\section*{Ring spectrum, Frost circle and closed shells: H\"uckel parameters of square cyclobutadiene}

\subsection*{Model}

A planar ring of $N\ge 3$ equivalent atoms carries one $p$ orbital per atom, labelled $r=0,\dots,N-1$ modulo $N$. The orbitals are orthonormal. The Hamiltonian has the Coulomb integral $\alpha$ on its diagonal, the resonance integral $\beta<0$ between neighbours, and zeros elsewhere. Independent electrons fill the levels from below, two per orbital. A shell is the set of orbitals of one energy; a configuration is closed if each shell is full or empty.

\subsection*{Statements}

\textbf{1. Spectrum.} For integers $-N/2<k\le N/2$ the energies and orbital coefficients are
\begin{equation}
E_k=\alpha+\beta x_k,\qquad x_k=2\cos\frac{2\pi k}{N},\qquad
c_{rk}=\frac{e^{2\pi i kr/N}}{\sqrt N}.
\label{eq:spectrum}
\end{equation}

\textbf{2. Frost circle.} The $E_k$ are the heights of the vertices of a regular $N$-gon inscribed, one vertex down, in a circle of radius $2|\beta|$ centred at height $\alpha$.

\textbf{3. Closed shells.} Shells close at $4n+2$ electrons, with integer $0\le n<N/2$, and for even $N$ also at the complete filling $2N$.

\textbf{4. Inversion for the square.} Let $y_0,y_1,y_2$ be readings of $E_0$, $E_{\pm1}$, $E_2$ for $N=4$, the degenerate level counting as one reading. Let their errors be independent, with zero mean and standard deviation $\sigma$. The least-squares estimates and the misfit $d$ are
\begin{equation}
\hat\alpha=\frac{y_0+y_1+y_2}{3},\qquad
\hat\beta=\frac{y_0-y_2}{4},\qquad
d=y_0-2y_1+y_2 .
\label{eq:fit}
\end{equation}
They have means $\alpha$, $\beta$ and zero, are uncorrelated, and have standard deviations
\begin{equation}
\sigma_\alpha=\frac{\sigma}{\sqrt3},\qquad
\sigma_\beta=\frac{\sigma}{\sqrt8},\qquad
\sigma_d=\sqrt6\,\sigma .
\label{eq:errors}
\end{equation}

\subsection*{Proofs}

\textbf{1.} The Hamiltonian is circulant, and its eigenvalue equation reads
\begin{equation}
\alpha c_r+\beta\,(c_{r+1}+c_{r-1})=Ec_r .
\label{eq:secular}
\end{equation}
Substituting $c_r\propto e^{i\theta r}$ gives $E=\alpha+2\beta\cos\theta$, and $c_{r+N}=c_r$ requires $\theta=\theta_k=2\pi k/N$. The geometric sum $N^{-1}\sum_r e^{i(\theta_{k'}-\theta_k)r}=\delta_{kk'}$ shows that the $N$ vectors in \eqref{eq:spectrum} are orthonormal and hence complete.

\textbf{2.} The points $(2|\beta|\sin\theta_k,\ \alpha-2|\beta|\cos\theta_k)$ are equally spaced on the stated circle, with $k=0$ at the bottom. Since $\beta=-|\beta|$, their heights are $E_k$.

\textbf{3.} The cosine is even and decreases strictly on $[0,\pi]$, so $E_k$ depends on $|k|$ and rises strictly with it. The lowest shell, $k=0$, holds two electrons. Each pair $\pm k$ with $0<|k|<N/2$ holds four, so filling through $|k|=n$ takes $4n+2$. For even $N$ the single orbital $k=N/2$ remains and closes at $2N$.

\textbf{4.} For $N=4$, equation \eqref{eq:spectrum} gives
\begin{equation}
E_0=\alpha+2\beta,\qquad E_{\pm1}=\alpha,\qquad E_2=\alpha-2\beta .
\label{eq:square}
\end{equation}
The model for $\mathbf y=(y_0,y_1,y_2)$ is therefore $\alpha\mathbf u+\beta\mathbf v$, with $\mathbf u=(1,1,1)$ and $\mathbf v=(2,0,-2)$. Together with $\mathbf w=(1,-2,1)$ these form an orthogonal basis with squared lengths $3$, $8$ and $6$. Expanding $\mathbf y$ in it gives
\begin{equation}
\chi^2=\frac{|\mathbf y-\alpha\mathbf u-\beta\mathbf v|^2}{\sigma^2}
=\frac{3(\alpha-\hat\alpha)^2+8(\beta-\hat\beta)^2+d^2/6}{\sigma^2},
\end{equation}
where $\hat\alpha=\mathbf u\cdot\mathbf y/3$, $\hat\beta=\mathbf v\cdot\mathbf y/8$ and $d=\mathbf w\cdot\mathbf y$. This proves \eqref{eq:fit}, with $\chi^2_{\min}=d^2/(6\sigma^2)$.

The three quantities are linear in the data, so errors of zero mean leave their means at $\alpha$, $\beta$ and zero. For fixed vectors $\mathbf a$ and $\mathbf b$, the premise $\langle\delta y_i\,\delta y_j\rangle=\sigma^2\delta_{ij}$ implies
\begin{equation}
\langle(\mathbf a\cdot\delta\mathbf y)(\mathbf b\cdot\delta\mathbf y)\rangle=\sigma^2\,\mathbf a\cdot\mathbf b .
\label{eq:cov}
\end{equation}
Inserting $\mathbf u/3$, $\mathbf v/8$ and $\mathbf w$ yields \eqref{eq:errors} and vanishing covariances. It follows that $\chi^2_{\min}$ has mean $1$.

\subsection*{Inverse problem}

\textbf{Data.} The following $\pi$ orbital energies of square cyclobutadiene are made for this exercise and rounded as calculated data would be:
\begin{equation}
y_0=-11.4\ \mathrm{eV},\qquad y_1=-6.1\ \mathrm{eV},\qquad y_2=-0.6\ \mathrm{eV}.
\end{equation}
The middle level is doubly degenerate. Each reading has an independent uncertainty $\sigma=0.1$~eV, rounding included. Required are $\alpha$, $\beta$ and the $\pi$ energy of the neutral model molecule.

\textbf{Parameters.} The set of levels \eqref{eq:square} is unchanged by $\beta\to-\beta$, so the sign comes from the premise $\beta<0$, which assigns the lowest reading to $k=0$. Equations \eqref{eq:fit} and \eqref{eq:errors} give
\begin{equation}
\hat\alpha=(-6.03\pm0.06)\ \mathrm{eV},\qquad
\hat\beta=(-2.70\pm0.04)\ \mathrm{eV}.
\end{equation}
The Frost circle has radius $(5.40\pm0.07)$~eV. The misfit $d=0.20$~eV is smaller than $\sigma_d=0.24$~eV, and $\chi^2_{\min}=0.67$: the data are consistent with the equal spacing in \eqref{eq:square}.

The plot below shows the readings, with $y_1$ drawn at both $k=\pm1$, and the spectrum \eqref{eq:spectrum} for $N=4$ with $\hat\alpha=-6.03$ eV and $\hat\beta=-2.70$ eV, continued between the allowed integers $k$. The cosine swings about $\hat\alpha$ with the Frost radius $2|\hat\beta|$ as its amplitude, and the degenerate pair lies where it crosses this centre line. No reading departs from the curve by more than $|d|/3=0.07$ eV, which is less than $\sigma$.

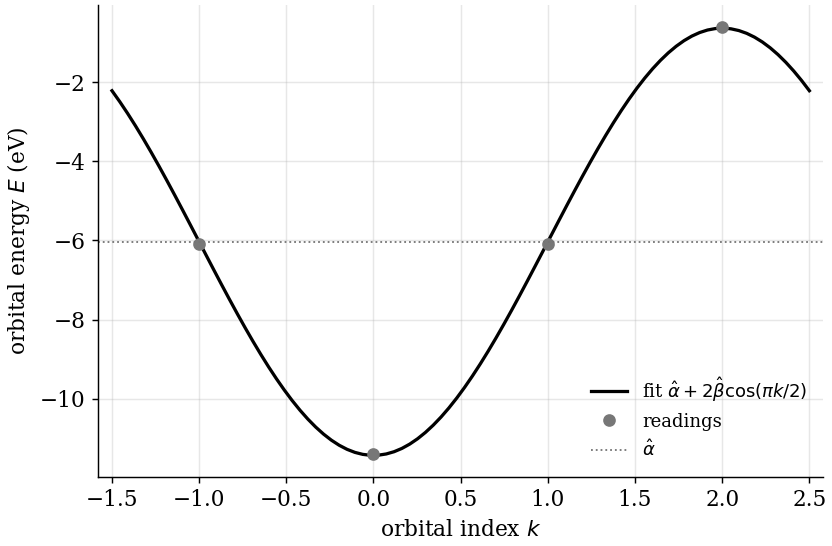

\textbf{Filling.} The square closes shells at $2$, $6$ and $8$ electrons. The four electrons of the neutral molecule leave the pair $k=\pm1$ half filled, an open shell, with
\begin{equation}
E_\pi=4\alpha+4\beta,\qquad
\sigma_\pi^2=16\,(\sigma_\alpha^2+\sigma_\beta^2)=\tfrac{22}{3}\sigma^2 .
\end{equation}
The data give $E_\pi=(-34.93\pm0.27)$~eV. Two isolated double bonds with the same parameters have levels $\alpha\pm\beta$ and the same total $4\alpha+4\beta$. The delocalisation energy, the difference of these totals, thus vanishes whatever the errors in the data.

\textbf{Systematic errors.} A common offset $\Delta$ of the readings adds $\Delta\mathbf u$ to $\mathbf y$. It shifts $\hat\alpha$ by $\Delta$ and leaves $\hat\beta$ and $d$ unchanged.

A coupling $\gamma$ across the diagonals of the square adds $\gamma c_{r+2}=(-1)^k\gamma c_r$ to the left side of \eqref{eq:secular}, and hence $\gamma(1,-1,1)$ to $\mathbf y$. It shifts $\hat\alpha$ by $\gamma/3$ and $d$ by $4\gamma$, and leaves $\hat\beta$ unchanged. Admitting $\gamma$ as a third parameter therefore gives
\begin{equation}
\hat\gamma=\frac d4=0.05\ \mathrm{eV},\qquad
\hat\alpha'=\hat\alpha-\frac{d}{12}=\frac{y_0+2y_1+y_2}{4}=-6.05\ \mathrm{eV}.
\end{equation}
By \eqref{eq:cov} each has the standard deviation $\sqrt{3/8}\,\sigma=0.06$~eV. The inferred diagonal coupling lies within one standard deviation of zero, and the inferred $\beta$ is the same in both models.